**Problem.** A model oxide film of thickness $h=$ 100 nm lies on a deep elastomer. The assumed plane-strain moduli, each $\bar E=E/(1-\nu^2)$, are $\bar E_f=$ 70 GPa (film) and $\bar E_s=$ 2 MPa (substrate). The substrate is shortened by $\varepsilon=$ 1 % relative to the length at which the flat film is stress-free. Find the wavelength, the amplitude and the extreme film strains.

**Premises.** Both solids are linearly elastic, the substrate is a half-space, and the interface stays closed and carries no shear traction. The film deflects by $w=A\cos kx$ with small slope. Tensile strain is positive; $\varepsilon$ is a positive amount of shortening.

## Solution in margin comments

**Where the substrate stiffness comes from.** With depth $z$ and $w$ positive into the substrate, take the Airy function
$$\phi=\frac{\bar E_sA}{2k}(1+kz)e^{-kz}\cos kx .$$
It is biharmonic and gives $\sigma_{xz}=-\phi_{xz}=0$ at $z=0$. Integrating $\varepsilon_{zz}=[\sigma_{zz}-\sigma_{xx}\nu_s/(1-\nu_s)]/\bar E_s$ over depth gives $-w$, so the surface moves by $w$. The pressure there is $-\sigma_{zz}=\tfrac12\bar E_skw$, and the stored energy per area averages $\bar E_skA^2/8$.

**Why the membrane strain is uniform.** Without shear traction the axial force is constant along $x$. The membrane strain therefore equals its mean, $-\varepsilon+\langle w'^2\rangle/2=-\varepsilon+X$, with $X=k^2A^2/4$.

**Why the wavelength does not depend on $\varepsilon$.** Adding the bending energy $\bar E_fh^3k^4A^2/48$ gives, per area,
$$U=\bar E_fh\left[gX+\tfrac12(\varepsilon-X)^2\right],\qquad g(k)=\frac{h^2k^2}{12}+\frac{\bar E_s}{2\bar E_fhk}.$$
For $\varepsilon>g$ the minimum over $X$ is at $X=\varepsilon-g$, where $U=\tfrac12\bar E_fh[\varepsilon^2-(\varepsilon-g)^2]$. This is lowest where $g$ is smallest, whatever the value of $\varepsilon$:
$$hk=\left(\frac{3\bar E_s}{\bar E_f}\right)^{1/3},\qquad \varepsilon_c=g_{\min}=\frac{h^2k^2}{4}.$$
Here $k=$ 0.441 µm⁻¹, the wavelength is $2\pi/k=$ 14.3 µm, and $\varepsilon_c=$ 0.0486 %.

**Amplitude.** From $k^2A^2/4=\varepsilon-\varepsilon_c$,
$$A=h\sqrt{\varepsilon/\varepsilon_c-1},$$
which is 442 nm. The largest slope is $kA=$ 0.195.

**Bending strain.** The faces lie $h/2$ from the midplane and the largest curvature is $k^2A$, so
$$\varepsilon_b=\tfrac12hk^2A=2\sqrt{\varepsilon_c(\varepsilon-\varepsilon_c)} .$$
This is 0.430 %. For $\varepsilon\gg\varepsilon_c$ it tends to $2\sqrt{\varepsilon\varepsilon_c}$, here 0.441 %.

**Bending strain is not the whole strain.** The membrane strain stays at $-\varepsilon_c$ after buckling. At crests and troughs the convex face therefore carries $\varepsilon_b-\varepsilon_c=$ 0.381 % (tension), and the concave face carries $-(\varepsilon_b+\varepsilon_c)=$ −0.479 % (compression).

**When waviness lowers the peak strain.** A film held flat would carry $-\varepsilon$ throughout. The difference
$$\varepsilon-(\varepsilon_b+\varepsilon_c)=\sqrt{\varepsilon-\varepsilon_c}\left(\sqrt{\varepsilon-\varepsilon_c}-2\sqrt{\varepsilon_c}\right)$$
is positive for $\varepsilon>5\varepsilon_c$. Here $\varepsilon/\varepsilon_c=$ 20.6, so the wavy film has the smaller peak strain.

At what shortening does waviness begin to pay off? The plot compares the largest strain magnitude in a film held flat with that in a film free to buckle, for the moduli fixed at $\bar E_f=$ 70 GPa and $\bar E_s=$ 2 MPa. Just above $\varepsilon_c$ buckling raises the peak strain, and only beyond $5\varepsilon_c=$ 0.243 % does the curve of the wavy film run below that of the flat one.

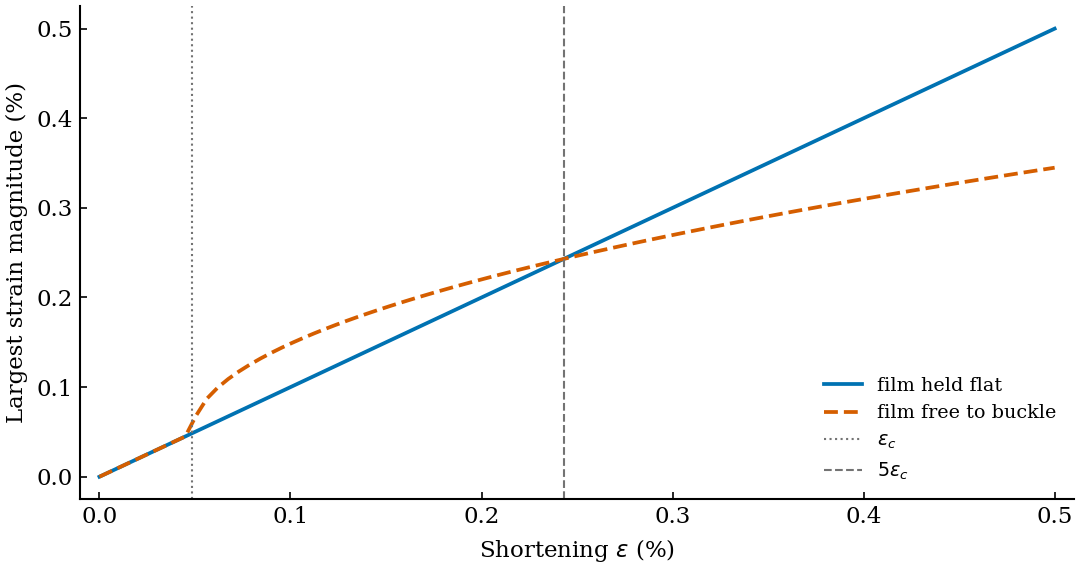

